THE DRUDE BATH AS A SUM OF EXPONENTIALS, AND THE WEIGHT OF ITS TAIL

1. The problem

A hydrogen atom hops between two neighbouring sites in a model gate oxide. The Hamiltonian is H = H_S + V X + H_B. Here V is dimensionless, with eigenvalue +1/2 on one site and −1/2 on the other, so the bath operator X shifts the energy difference of the sites. The bath H_B is a set of harmonic oscillators in thermal equilibrium at temperature T, and X = Σ_j g_j (b_j + b_j†).

Conventions: β = 1/(k_B T), frequencies are angular, and

J(ω) = (π/ħ) Σ_j g_j² δ(ω − ω_j) for ω > 0.

The bath correlation function is then

C(t) = ⟨X(t) X(0)⟩ = (ħ/π) ∫₀^∞ dω J(ω) [coth(βħω/2) cos ωt − i sin ωt].   (1)

The Drude form of the spectral density is

J(ω) = 2λγω/(ω² + γ²),   (2)

continued to negative ω as an odd function. With this convention λ = (1/π) ∫₀^∞ dω J(ω)/ω is an energy. Define also

ν_k = 2πk/(βħ),   θ = βħγ/2.

The premises are λ, γ, T > 0, t > 0, and γ ≠ ν_k for every k ≥ 1.

The result to be derived is

C(t) = ħλγ (cot θ − i) e^(−γt) + Σ_{k≥1} c_k e^(−ν_k t),
c_k = 4λγν_k / [β(ν_k² − γ²)].   (3)

Keep the terms k ≤ K and call the rest R_K(t) = Σ_{k>K} c_k e^(−ν_k t). Its weight is

W_K = ∫₀^∞ dt R_K(t) = 2λ/(βγ) − ħλ cot θ − Σ_{k=1}^{K} c_k/ν_k.   (4)

Predict: why is the tail measured by its time integral and not by its value at t = 0?

For large k, c_k approaches 2ħλγ/(πk). The sum of c_k therefore diverges like the harmonic series, while the sum of c_k/ν_k converges like the sum of 1/k². The tail has an infinite value at t = 0 and a finite area.

2. First derivation: residues

Step 1. Put the integral on the whole real line.

Use 1/(1 − e^(−x)) = [1 + coth(x/2)]/2. Since J is odd, J coth is even, and (1) becomes

C(t) = (ħ/π) ∫_{−∞}^{∞} dω J(ω) e^(−iωt) / (1 − e^(−βħω)).   (5)

The point ω = 0 is regular, because J vanishes there linearly.

Predict: in which half-plane should the contour be closed for t > 0?

The factor e^(−iωt) decays for Im ω < 0, so the lower half-plane is the one. Take semicircles of radius (2N + 1)π/(βħ), which pass midway between the thermal poles. On them the factor 1/(1 − e^(−βħω)) is bounded uniformly in N, and J falls as 1/|ω|. By Jordan's lemma the arc contributes nothing as N → ∞. The contour runs clockwise, so

C(t) = −2iħ × (sum of residues in the lower half-plane).   (6)

Step 2. The Drude pole, ω = −iγ.

The residue of J is 2λγ(−iγ)/(−2iγ) = λγ. The thermal factor at this point is

1/(1 − e^(2iθ)) = (1 + i cot θ)/2.

Predict: what does multiplication by −2iħ give?

−2iħ · λγ · (1 + i cot θ)/2 · e^(−γt) = ħλγ (cot θ − i) e^(−γt).

This is the first term of (3).

Step 3. The thermal poles, ω = −iν_k with k ≥ 1.

There e^(−βħω) = 1, and the derivative of 1 − e^(−βħω) is βħ. The thermal factor has residue 1/(βħ). The other factor is

J(−iν_k) = 2λγ(−iν_k)/(γ² − ν_k²) = 2iλγν_k/(ν_k² − γ²).

The contribution to C(t) is

−2iħ · [1/(βħ)] · 2iλγν_k/(ν_k² − γ²) · e^(−ν_k t) = c_k e^(−ν_k t).

Together with Step 2 this proves (3).

Step 4. The weight of the tail.

Finitely many c_k can be negative, and the rest are positive. Sum and time integral may therefore be exchanged, which gives W_K = Σ_{k>K} c_k/ν_k. What is missing is the full sum over k ≥ 1.

Predict: which function has residues proportional to c_k/ν_k?

Dividing by ω supplies the factor 1/ν_k. Consider

F(ω) = J(ω) / [ω (1 − e^(−βħω))]

on full circles of the same radii. There F falls as 1/|ω|², while the circumference grows as |ω|. The integral vanishes as N → ∞, so all residues of F add up to zero. They are:

• At ω = 0: J/ω equals 2λ/γ, so the residue is 2λ/(βħγ).
• At ω = −iν_k and ω = +iν_k together: 2 · [1/(βħ)] · 2λγ/(γ² − ν_k²) = −c_k/(ħν_k).
• At ω = −iγ: iλ(1 + i cot θ)/2.
• At ω = +iγ: −iλ(1 − i cot θ)/2.

The last two add up to −λ cot θ. Setting the total to zero and multiplying by ħ gives

Σ_{k≥1} c_k/ν_k = 2λ/(βγ) − ħλ cot θ.   (7)

Subtracting the terms k ≤ K yields (4).

3. Second derivation: the accumulated correlation on the real axis

This route uses no contour. It starts again from (1) and treats the two parts of C separately.

Step 1. The imaginary part.

Laplace's integral, for a > 0 and t > 0, is

∫₀^∞ dω cos(ωt)/(ω² + a²) = π e^(−at)/(2a).   (8)

Its negative derivative with respect to t is ∫₀^∞ dω ω sin(ωt)/(ω² + a²) = (π/2) e^(−at). With a = γ,

Im C(t) = −(ħ/π) · 2λγ · (π/2) e^(−γt) = −ħλγ e^(−γt).

Step 2. Accumulate the real part.

The integrand of Re C falls as cos(ωt)/ω, too slowly for absolute convergence.

Predict: which operation on Re C gains one power of ω?

Integration over time does. Define

G(t) = ∫₀^t ds Re C(s) = (ħ/π) ∫₀^∞ dω J(ω) coth(βħω/2) sin(ωt)/ω.   (9)

This integral converges absolutely. For t bounded away from zero the integral for Re C converges uniformly, by Dirichlet's test, so dG/dt = Re C.

Step 3. Expand the thermal factor.

The partial-fraction theorem for the hyperbolic cotangent reads

coth z = 1/z + 2z Σ_{k≥1} 1/(z² + π²k²),   (10)

for complex z away from the poles. At z = βħω/2 it gives

coth(βħω/2) = 2/(βħω) + (4/(βħ)) Σ_{k≥1} ω/(ω² + ν_k²).

Two frequency integrals are now needed. Integrating (8) from 0 to t gives

∫₀^∞ dω sin(ωt)/[ω(ω² + a²)] = π(1 − e^(−at))/(2a²).   (11)

For the second, use the identity

ω²/[(ω² + γ²)(ω² + ν²)] = [ν²/(ω² + ν²) − γ²/(ω² + γ²)]/(ν² − γ²).

Divide by ω, multiply by sin ωt and apply (11) twice:

∫₀^∞ dω ω sin(ωt)/[(ω² + γ²)(ω² + ν²)] = (π/2)(e^(−γt) − e^(−νt))/(ν² − γ²).

The same integrand with |sin ωt| replaced by 1 integrates to ln(ν/γ)/(ν² − γ²). This is summable over ν = ν_k, so sum and integral may be exchanged:

G(t) = [2λ/(βγ)](1 − e^(−γt)) + (4λγ/β) Σ_{k≥1} (e^(−γt) − e^(−ν_k t))/(ν_k² − γ²).   (12)

Step 4. Differentiate.

For t > 0 the differentiated series converges uniformly on every range t ≥ t₀ > 0. Each k contributes c_k e^(−ν_k t), as (3) demands. The collected coefficient of e^(−γt) is

A = 2λ/β − (4λγ²/β) Σ_{k≥1} 1/(ν_k² − γ²).

Predict: how can this sum be evaluated without a new theorem?

Use (10) once more, now at the imaginary point z = iθ, where coth(iθ) = −i cot θ:

cot θ = 1/θ − 2θ Σ_{k≥1} 1/(π²k² − θ²) = 2/(βħγ) − (4γ/(βħ)) Σ_{k≥1} 1/(ν_k² − γ²).

Multiplication by ħλγ reproduces A, so A = ħλγ cot θ. With Step 1, this is (3).

Step 5. Read off the weight.

Predict: what is G(t) as t → ∞?

The series in (12) converges uniformly in t, and every exponential dies out. What is left is

∫₀^∞ dt Re C(t) = 2λ/(βγ).

The retained real terms account for ħλ cot θ + Σ_{k=1}^{K} c_k/ν_k of this area. The remainder belongs to R_K, which is (4).

4. What each route assumes

Both routes assume (1) and (2), a positive temperature, t > 0, and γ ≠ ν_k. The last premise keeps the Drude pole and the thermal poles separate and simple.

The residue route assumes that J continues to a meromorphic function in the complex plane, that its pole positions are known, and that it decays on the chosen arcs. It takes the residue theorem and Jordan's lemma as given. It does not use the expansion (10).

The real-axis route assumes the partial-fraction theorem (10) and Laplace's integral (8). It needs J on the real axis, in a form whose product with each term of (10) can be integrated. It also needs the convergence arguments that permit the exchange of sum and integral and the differentiation by terms.

5. From a weight to a Markovian term

Choose K so that ν_{K+1} > γ. Then every c_k in the tail is positive, and so is W_K. Let f be a differentiable function with |f′(t)| ≤ M.

Predict: how far is ∫₀^∞ dt R_K(t) f(t) from W_K f(0)?

Since |f(t) − f(0)| ≤ Mt, and ∫₀^∞ dt t e^(−νt) = 1/ν²,

|∫₀^∞ dt R_K(t) f(t) − W_K f(0)| ≤ M Σ_{k>K} c_k/ν_k² ≤ M W_K/ν_{K+1}.   (13)

When M/ν_{K+1} is small compared with |f(0)|, the tail may be replaced by

R_K(|t|) → 2W_K δ(t),   (14)

where δ is even and has half its area at t > 0.

The tail is real and the bath is Gaussian. Its influence functional is therefore that of a classical Gaussian noise ξ(t) of zero mean and correlation R_K(|t|), entering as V ξ(t). Under (14), the phase Φ = (1/ħ)∫₀^τ ds ξ(s) has variance 2W_K τ/ħ². To first order in τ, averaging e^(−iVΦ) ρ e^(iVΦ) gives

ρ − (⟨Φ²⟩/2)[V,[V,ρ]] = ρ − (W_K τ/ħ²)[V,[V,ρ]].

The tail thus adds to dρ/dt the term

−(W_K/ħ²) [V,[V,ρ]].   (15)

For the two-site V this leaves the site populations unchanged and damps the coherence between the sites at the rate W_K/ħ².

6. Numbers for the two-site model

Take T = 300 K and the assumed parameters λ = 20 meV, γ = 50 ps⁻¹ and a tunnelling splitting ħΩ = 1 meV. These define the model and describe no particular oxide.

Then θ = 0.637 and ν₁ = 247 ps⁻¹. Since ν₁ > γ, all c_k are positive. The real Drude amplitude ħλγ cot θ is 891 meV², and c₁ is 437 meV².

Truncating the sum in (3) at k ≤ K leaves out the tail R_K(t), which is the gap between the full Re C(t) and the truncated sum, plotted here for T = 300 K, λ = 20 meV and γ = 50 ps⁻¹. Each further term narrows the gap and confines it to shorter times. Towards t = 0 the full curve climbs away from every truncated one, yet the area between them stays finite and equals W_K.

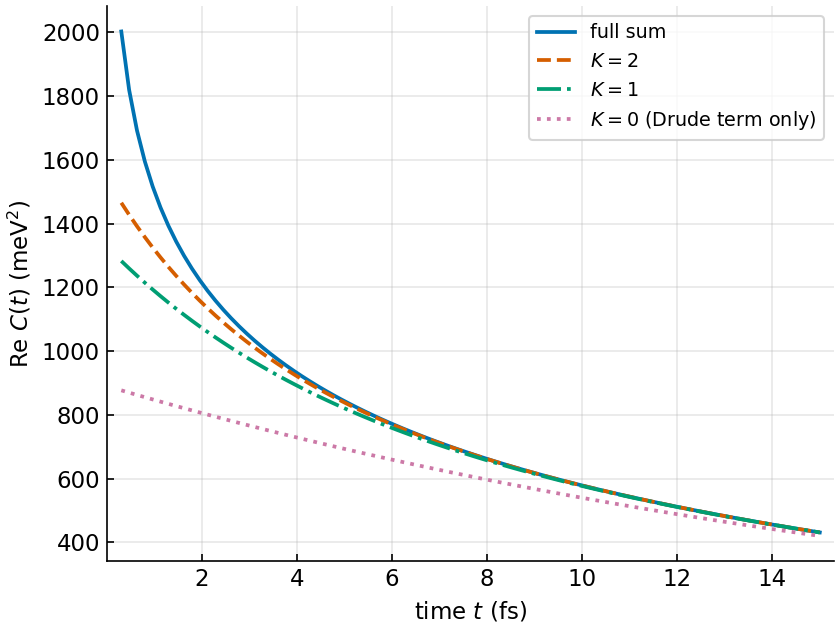

For equal site energies, V moves under H_S with factors cos Ωt and sin Ωt. Inserting f(t) = cos Ωt in (13) bounds the relative error of that integral by Ω/ν_{K+1}.

Predict: does W_K rise or fall with K?

Each step removes a positive c_k/ν_k, so it falls:

K = 0: W_K/ħ² = 6.63 ps⁻¹, error bound 0.616 %
K = 1: W_K/ħ² = 2.54 ps⁻¹, error bound 0.308 %
K = 2: W_K/ħ² = 1.55 ps⁻¹, error bound 0.205 %
K = 3: W_K/ħ² = 1.11 ps⁻¹, error bound 0.154 %

A last check is the limit of small θ. From (4), W₀ = ħλ(1/θ − cot θ).

Predict: what is the leading term?

The expansion cot θ = 1/θ − θ/3 − … cancels the 1/θ and leaves W₀ → ħλθ/3 = βħ²λγ/6. At fixed λ and γ, the weight outside the Drude exponential vanishes as 1/T at high temperature.